**Problem.** A rough trench wall directs a model film of PS-b-PDMS whose cylinders lie along the wall. At position $x$ along the trench, the wall is displaced from its mean line by $g(x)$ and the nearest cylinder edge by $u(x)$, both counted positive in the same direction. The wall has zero mean displacement, rms roughness $s$ = 2 nm and correlation $\langle g(x)g(x')\rangle=s^2e^{-|x-x'|/a}$ with $a$ = 20 nm. The edge has the energy

$$E=\int dx\left[\tfrac{\kappa}{2}(u-g)^2+\tfrac{\tau}{2}\left(\tfrac{du}{dx}\right)^2\right],$$

with assumed line tension $\tau$ = 450 meV/nm and assumed coupling $\kappa$ = 0.5 meV/nm³. The trench is long enough for end effects to be left out. Without thermal noise, find the rms roughness of the edge and the rms variation of the gap between wall and edge.

**Solution, as margin comments**

**Beside "the edge follows its guide".** Minimising $E$ gives $\tau u''=\kappa(u-g)$. For a Fourier component of wavenumber $q$ this reads $(\kappa+\tau q^2)u_q=\kappa g_q$, so

$$u_q=H g_q,\qquad H=\frac{1}{1+b^2q^2},\qquad b=\sqrt{\tau/\kappa}.$$

Here $b^2$ = (450 meV/nm)/(0.5 meV/nm³) = 900 nm², so $b$ = 30 nm.

**Beside "excluding thermal noise".** $E$ is quadratic in $u$, so at fixed $g$ the thermal mean of $u$ is this minimiser. The variance below is that of the mean edge, taken over the wall's randomness.

**Beside "the spectrum".** With $S(q)=\int dx\,e^{-iqx}\langle g(x)g(0)\rangle$, the exponential correlation gives

$$S(q)=\frac{2s^2a}{1+a^2q^2},\qquad s^2=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,S(q).$$

**Beside "the response".** $H$ multiplies amplitudes, so the variance needs $H^2$. One power of $H$ gives the covariance of edge and wall. Define

$$M_n=\frac{1}{s^2}\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,S(q)H^n.$$

**Beside "integrating".** For $a\neq b$, partial fractions give

$$\frac{1}{(1+a^2q^2)(1+b^2q^2)}=\frac{1}{a^2-b^2}\left[\frac{a^2}{1+a^2q^2}-\frac{b^2}{1+b^2q^2}\right].$$

Since $\int_{-\infty}^{\infty}dq/(1+c^2q^2)=\pi/c$ for $c>0$,

$$M_1=\frac{a}{\pi}\,\frac{\pi(a-b)}{a^2-b^2}=\frac{a}{a+b},$$

and continuity covers $a=b$. The second power needs no new integral, because $H^2=H+\frac b2\,\partial H/\partial b$. Hence

$$M_2=M_1+\frac b2\frac{\partial M_1}{\partial b}=\frac{a}{a+b}-\frac{ab}{2(a+b)^2},$$

$$\boxed{\langle u^2\rangle=s^2\,\frac{a(2a+b)}{2(a+b)^2}}$$

**Beside "inserting numbers".** The transferred fraction of the variance is

$M_2$ = (20 nm)(70 nm)/[2(50 nm)²] = 0.280.

The edge roughness is therefore (2 nm)√0.280 = **1.06 nm**. Using one power of $H$ by mistake would give the larger value 1.26 nm.

**Beside "the gap variation".** The gap varies by $u-g$, and $u$ and $g$ are correlated, so its variance includes their covariance:

$$\langle(u-g)^2\rangle=s^2(1-2M_1+M_2)=s^2\,\frac{b(a+2b)}{2(a+b)^2}.$$

Its rms value is (2 nm)√0.480 = **1.39 nm**. With these values, where $b>a$, the gap varies more than the edge itself. The edge is smoother than the wall because it does not follow the wall's short-wavelength displacements.

The edge roughness rises towards that of the wall as the correlation length $a$ grows, while the gap variation falls, and the two curves cross at $a=b$ = 30 nm. Both rms values are plotted against $a$, with $s$ = 2 nm, $\tau$ = 450 meV/nm and $\kappa$ = 0.5 meV/nm³ held fixed.

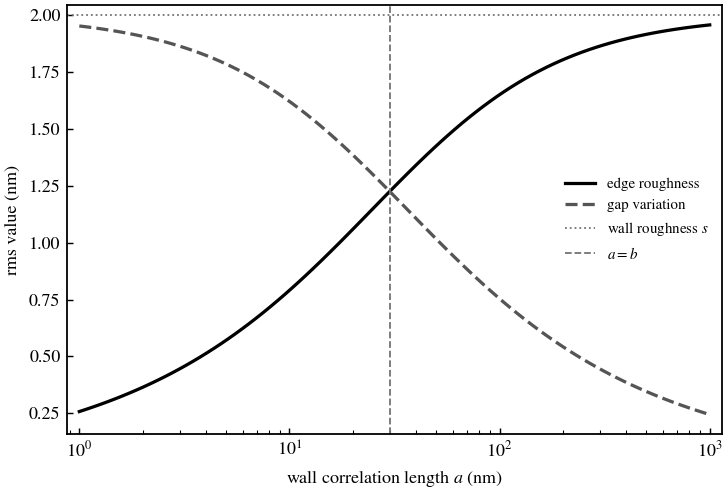

